\section*{Equal net growth at the mouth and floor of a via: comments on inferring the reverse-charge ratio}

A through-silicon via is plated in cycles of a forward pulse, which deposits metal, and a reverse pulse, which dissolves some of it. Let $s_f$ and $s_r$ be the floor-to-mouth ratios of deposition and of dissolution, and $q$ the reverse-to-forward charge ratio at the mouth. The net growth ratio $S$ of floor to mouth equals one at $q=q_*$, where
\begin{equation}\label{eq:result}
S(q)=\frac{s_f-q s_r}{1-q},\qquad q_*=\frac{1-s_f}{1-s_r}.
\end{equation}
If the floor lags in deposition, $s_f<1$, this balance is reached with positive net growth if and only if $s_r<s_f$. The comments below derive these statements and then infer $s_f$, $s_r$ and $q_*$ from thickness readings, for short reverse pulses with nearly uniform dissolution.

\paragraph{At ``floor-to-mouth ratios'': what is counted.}
Let $Q_f$ and $Q_r$ be the magnitudes of the charge per unit area passed at the mouth in one forward and one reverse pulse, so that $q=Q_r/Q_f$. The floor receives $s_fQ_f$ and $s_rQ_r$. The model has three premises.
\begin{enumerate}
\item A unit of charge deposits or removes the same volume $\Omega$ of metal, at either place, and nothing else changes the thickness.
\item The ratios $s_f$ and $s_r$ are positive constants, the same in each cycle and for each length of the reverse pulse, zero included.
\item Each cycle leaves some new metal at both places: $0\le q<1$ and $s_f-qs_r>0$.
\end{enumerate}
In $N$ cycles the forward pulses deposit a thickness $H=N\Omega Q_f$ at the mouth. Subtracting what the reverse pulses remove gives the net thicknesses $m$ at the mouth and $b$ at the floor,
\begin{equation}\label{eq:lines}
m(q)=H(1-q),\qquad b(q)=H(s_f-qs_r).
\end{equation}
Their quotient is $S$.

\paragraph{At ``positive net growth'': where the inequalities come from.}
Setting $m=b$ gives $1-s_f=q(1-s_r)$, which for $s_r\ne1$ has the solution $q_*$. The fraction of the forward deposit that survives at the mouth is then
\begin{equation}\label{eq:yield}
y=1-q_*=\frac{s_f-s_r}{1-s_r}.
\end{equation}
Take $s_f<1$. Then $q_*>0$ is equivalent to $s_r<1$, and for such $s_r$ the condition $y>0$ is equivalent to $s_r<s_f$. Hence $0<q_*<1$ is equivalent to $s_r<s_f<1$. The third premise is met there, because $s_f-q_*s_r=y$. The restriction to a lagging floor is needed: for $s_f>1$ the same argument gives a second range, $1<s_f<s_r$.

\paragraph{At ``nearly uniform dissolution'': why a small difference decides.}
The growth ratio and its slope can be written as
\begin{equation}\label{eq:slope}
S=s_r+\frac{s_f-s_r}{1-q},\qquad \frac{dS}{dq}=\frac{s_f-s_r}{(1-q)^2}.
\end{equation}
Reverse pulses therefore raise $S$ if $s_r<s_f$, leave it unchanged if $s_r=s_f$, and lower it if $s_r>s_f$. Uniform dissolution, $s_r=1$, removes equal thicknesses at both places and leaves the lag $m-b=H(1-s_f)$ intact. With $s_r$ close to one and to $s_f$, both the numerator and the denominator of \eqref{eq:yield} are small. The data must then resolve two differences: $1-s_r$, which makes the lines \eqref{eq:lines} cross, and $s_f-s_r$, whose sign decides whether they cross at a positive thickness.

\paragraph{The readings.}
The following values are made for the exercise and rounded to 10 nm. All runs have the same $N$ and the same rectangular forward pulse, of length $t_f=100$ ms. The reverse pulse is rectangular, with length $t_r$ and with a current density at the mouth $k=10$ times the forward one, so that $q=kt_r/t_f$.
\begin{center}
\begin{tabular}{ccccc}
\hline
Run $i$ & $t_r$ (ms) & $q_i$ & mouth $m_i$ (nm) & floor $b_i$ (nm)\\
\hline
1 & 0 & 0 & 2010 & 1800\\
2 & 2 & 0.2 & 1580 & 1470\\
3 & 4 & 0.4 & 1220 & 1090\\
4 & 6 & 0.6 & 790 & 760\\
5 & 8 & 0.8 & 400 & 410\\
\hline
\end{tabular}
\end{center}
The settings $q_i$ are taken as fixed in advance and free of error. The thickness errors are modelled as independent and Gaussian, with zero mean and an assumed standard deviation $\sigma=20$ nm that includes the rounding. The unknowns are $H$, $s_f$ and $s_r$; what is inferred about them belongs to this model. Runs 1 to 4, in each of which the floor lags, are evaluated first. Run 5 is added afterwards.

\paragraph{At $s_f$ and $s_r$: how to separate them.}
A single run yields one combination, $s_f-qs_r$, so at least two different settings are required. With $A=Hs_f$ and $B=Hs_r$ the model is linear in $H$, $A$ and $B$. For $n$ runs, minimise
\begin{equation}
\chi^2=\frac{1}{\sigma^2}\sum_{i=1}^{n}\Bigl\{[m_i-H(1-q_i)]^2+[b_i-A+Bq_i]^2\Bigr\}.
\end{equation}
Write $\bar q$ and $\bar b$ for the means over the runs, and define $U=\sum_i(1-q_i)^2$ and $V=\sum_i(q_i-\bar q)^2$. Setting the three derivatives to zero gives the estimates, marked by hats:
\begin{equation}\label{eq:fit}
\hat H=\frac1U\sum_i(1-q_i)m_i,\qquad
\hat B=-\frac1V\sum_i(q_i-\bar q)b_i,\qquad
\hat A=\bar b+\bar q\hat B.
\end{equation}
From these follow
\begin{equation}\label{eq:est}
\hat s_f=\frac{\hat A}{\hat H},\qquad \hat s_r=\frac{\hat B}{\hat H},\qquad
\hat q_*=\frac{\hat H-\hat A}{\hat H-\hat B}.
\end{equation}
Neither $N$ nor $\Omega$ has to be known. Runs 1 to 4 give $\hat H=2001$ nm, $\hat A=1805$ nm and $\hat B=1750$ nm, hence $\hat s_f=0.902$, $\hat s_r=0.875$ and $\hat q_*=0.781$. The minimum of $\chi^2$ is 3.7, with $2n-3=5$ degrees of freedom. The estimates satisfy $\hat s_r<\hat s_f<1$; whether the data establish this order depends on the errors.

\paragraph{At $s_f$ and $s_r$ again: their errors are correlated.}
The variance of a weighted sum of independent readings is $\sigma^2$ times the sum of the squared weights. Applied to \eqref{eq:fit}, this gives
\begin{equation}\label{eq:var}
\mathrm{Var}\,\hat H=\frac{\sigma^2}{U},\qquad
\mathrm{Var}\,\bar b=\frac{\sigma^2}{n},\qquad
\mathrm{Var}\,\hat B=\frac{\sigma^2}{V}.
\end{equation}
These three quantities are uncorrelated: $\hat H$ contains no floor reading, and the covariance of $\bar b$ and $\hat B$ is proportional to $\sum_i(q_i-\bar q)=0$. Let $\delta$ denote estimate minus true value. To first order, $H\,\delta s_f=\delta\bar b+\bar q\,\delta B-s_f\,\delta H$ and $H\,\delta s_r=\delta B-s_r\,\delta H$, so that
\begin{equation}\label{eq:vars}
\mathrm{Var}\,\hat s_f=\frac{\sigma^2}{H^2}\Bigl(\frac1n+\frac{\bar q^2}{V}+\frac{s_f^2}{U}\Bigr),\qquad
\mathrm{Var}\,\hat s_r=\frac{\sigma^2}{H^2}\Bigl(\frac1V+\frac{s_r^2}{U}\Bigr),
\end{equation}
\begin{equation}\label{eq:cov}
\mathrm{Cov}(\hat s_f,\hat s_r)=\frac{\sigma^2}{H^2}\Bigl(\frac{\bar q}{V}+\frac{s_fs_r}{U}\Bigr).
\end{equation}
First-order formulas are evaluated at the estimates throughout. For four runs the standard deviations are 0.010 for $\hat s_f$ and 0.023 for $\hat s_r$, with a correlation coefficient of 0.78. The difference has the variance $\mathrm{Var}\,\hat s_f+\mathrm{Var}\,\hat s_r-2\,\mathrm{Cov}$, which gives $\hat s_f-\hat s_r=0.027\pm0.016$. Here and below, a number after $\pm$ is one standard deviation.

\paragraph{At $q_*$: the error of a crossing point.}
The fitted lag of the floor behind the mouth is
\begin{equation}\label{eq:lag}
\hat d(q)=\hat H(1-q)-\bar b+\hat B(q-\bar q)=(\hat H-\hat A)-(\hat H-\hat B)q,
\end{equation}
a straight line that vanishes at $\hat q_*$. For the error analysis it is continued to all real $q$. By \eqref{eq:var} its variance is $\sigma^2v(q)$, with
\begin{equation}\label{eq:v}
v(q)=\frac{(1-q)^2}{U}+\frac1n+\frac{(q-\bar q)^2}{V}.
\end{equation}
The true lag has the slope $-H(1-s_r)$. A vertical error $\delta d$ therefore moves its zero by $\delta q_*=\delta d(q_*)/[H(1-s_r)]$ to first order, and the standard deviation of $\hat q_*$ is
\begin{equation}\label{eq:sq}
\sigma_q=\frac{\sigma\sqrt{v(q_*)}}{H(1-s_r)}.
\end{equation}
Nearly uniform dissolution thus magnifies the relative reading error $\sigma/H$ by $1/(1-s_r)$, here 8.0. The three terms of $v(\hat q_*)$ are 0.022, 0.250 and 1.156. The last is the largest; it comes from carrying the slope of the floor line from $\bar q$ out to the crossing. The result is $\hat q_*=0.781\pm0.095$.

Differentiating \eqref{eq:result} gives the same error in the form $\delta q_*=(q_*\,\delta s_r-\delta s_f)/(1-s_r)$. Inserting \eqref{eq:vars} and \eqref{eq:cov}, and using $s_f-q_*s_r=1-q_*$, reproduces \eqref{eq:sq}. Errors of like sign in the two ratios partly cancel, so dropping the covariance would give the larger value 0.166.

\paragraph{At ``if and only if'': do the data establish the condition?}
Take $z=2$ standard deviations as the criterion. The first-order interval from $\hat q_*-z\sigma_q$ to $\hat q_*+z\sigma_q$ runs from 0.59 to 0.97 and excludes $q_*=1$. It treats the denominator of $\hat q_*$ as fixed in setting the width, although that denominator is itself uncertain.

The linearisation can be avoided. At the true $q_*$ the true lag vanishes, so $\hat d(q_*)$ is Gaussian with zero mean and variance $\sigma^2v(q_*)$. The set of $q$ that satisfy
\begin{equation}\label{eq:set}
\hat d(q)^2\le z^2\sigma^2v(q)
\end{equation}
therefore contains the true $q_*$ with probability $\mathrm{erf}(z/\sqrt2)$, or 95.4\,\%, over repetitions of the series. Expanding \eqref{eq:set} gives $p_2q^2-2p_1q+p_0\le0$, where
\begin{equation}
\begin{array}{l}
p_2=(\hat H-\hat B)^2-z^2\sigma^2(1/U+1/V),\\[2pt]
p_1=(\hat H-\hat A)(\hat H-\hat B)-z^2\sigma^2(1/U+\bar q/V),\\[2pt]
p_0=(\hat H-\hat A)^2-z^2\sigma^2(1/U+1/n+\bar q^2/V).
\end{array}
\end{equation}
For $p_2>0$ the set is the interval between
\begin{equation}\label{eq:ends}
q_\pm=\frac{p_1\pm\sqrt{p_1^2-p_0p_2}}{p_2},
\end{equation}
and the roots are real because $\hat q_*$ belongs to the set. For $p_2<0$ the set is unbounded.

The two small differences now appear as separate tests. First, $p_2>0$ says that $\hat H-\hat B$, the estimate of $H(1-s_r)$, lies more than $z$ standard deviations from zero. With four runs it lies 5.4 standard deviations away, so the nonuniformity of dissolution is resolved. Second, $\hat d(1)=-(\hat A-\hat B)$, so the set excludes $q=1$ if and only if
\begin{equation}\label{eq:sign}
|\hat A-\hat B|>z\sigma\sqrt{\frac1n+\frac{(1-\bar q)^2}{V}}.
\end{equation}
The quantity $\hat A-\hat B$ estimates $H(s_f-s_r)$. It is the floor line continued to $q=1$, and no mouth reading enters it. Four runs give $55\pm33$ nm, which fails \eqref{eq:sign}. Accordingly \eqref{eq:ends} gives the interval from 0.63 to 1.06, which includes one. By the chosen criterion these four runs do not establish a balance with positive growth, although the first-order interval suggests that they do.

\paragraph{What the fifth run adds.}
Including run 5 moves $\bar q$ from 0.3 to 0.4, towards the crossing, and raises $V$ from 0.2 to 0.4. Both changes reduce the last term of \eqref{eq:v} near the crossing and at $q=1$. The same formulas now give $\hat H=2001$ nm and
\begin{equation}
\hat s_f=0.902\pm0.010,\qquad
\hat s_r=0.872\pm0.017,\qquad
\hat q_*=0.769\pm0.059,
\end{equation}
with a minimum $\chi^2$ of 3.8 for 7 degrees of freedom. Now $\hat A-\hat B=59\pm21$ nm, which passes \eqref{eq:sign}. The interval \eqref{eq:ends} runs from 0.67 to 0.91 and lies between zero and one. The five runs thus support a balance with positive net growth, at an estimated reverse pulse length $t_r=\hat q_*t_f/k=7.7$ ms. The remaining numbers use this fit.

The condition \eqref{eq:set} selects those $q$ at which the band $\hat d(q)\pm z\sigma\sqrt{v(q)}$ contains zero, so the edges of the band cross zero at the ends of the interval \eqref{eq:ends}. The figure shows these edges for four and for five runs, with $z=2$ and $\sigma=20$ nm, together with the five-run fit and the readings $m_i-b_i$. The fifth run narrows the band at large $q$ and moves the zero of its upper edge from 1.06 to 0.91, below the value $q=1$ at which net growth at the mouth ceases.

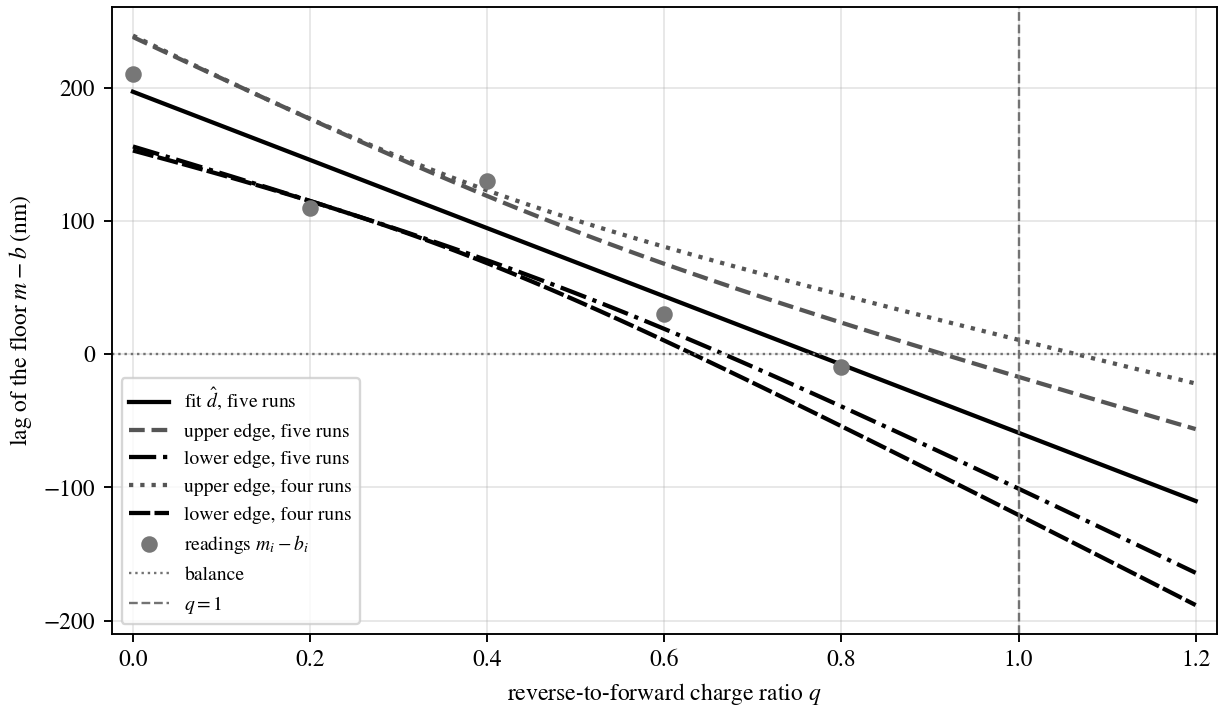

\paragraph{At the readings again: errors that repetition does not reduce.}
A scale factor common to all thicknesses cancels in \eqref{eq:est}. Suppose instead that the floor readings alone are distorted, $b_i\to(1+\varepsilon)b_i+\beta$. By \eqref{eq:fit}, $\hat A\to(1+\varepsilon)\hat A+\beta$ and $\hat B\to(1+\varepsilon)\hat B$, while $\hat H$ is unchanged. To first order in $\varepsilon$ and $\beta$ the crossing shifts by
\begin{equation}
\Delta q_*=-\frac{\varepsilon y+\beta/H}{1-s_r}.
\end{equation}
An assumed scale error of 1\,\% lowers $\hat q_*$ by 0.018. An assumed offset of 20 nm lowers it by 0.078, which exceeds $\sigma_q$. A positive scale factor cannot change the sign of $\hat A-\hat B$, but an offset adds directly to this difference and leaves every residual, and hence $\chi^2$, unchanged. Floor readings too high by 59 nm would account for the whole inferred gap between $s_f$ and $s_r$. The conclusion of the preceding comment therefore rests on the premise that the errors have zero mean.

\paragraph{At ``equals one'': what the uncertainty means for the deposit.}
Let plating be carried out at the estimated setting $\hat q_*$. By \eqref{eq:yield} and \eqref{eq:slope}, the slope of $S$ at the balance is $(1-s_r)/y$. To first order the growth ratio obtained then scatters about one with the standard deviation
\begin{equation}
\sigma_S=\frac{1-s_r}{y}\,\sigma_q=\frac{\sigma\sqrt{v(q_*)}}{Hy}=0.033,
\end{equation}
which is smaller than the shortfall $1-\hat s_f=0.098$ without reverse pulses. The factor $1-s_r$ that magnified the error of $q_*$ has cancelled: the shallow crossing that makes the balance hard to locate also makes the lag insensitive to missing it. What remains is the error of the fitted lag divided by the surviving thickness $Hy$.

The surviving fraction is estimated as $y=0.23$. By \eqref{eq:lines}, a given mouth thickness takes $1/y$ times as many cycles at the balance as without reverse pulses. The estimate of this factor is 4.3, and the ends of the interval \eqref{eq:ends} map to 3.0 and 11.8. At fixed $s_r<1$ the factor $1/y=(1-s_r)/(s_f-s_r)$ grows without bound as $s_f$ approaches $s_r$ from above.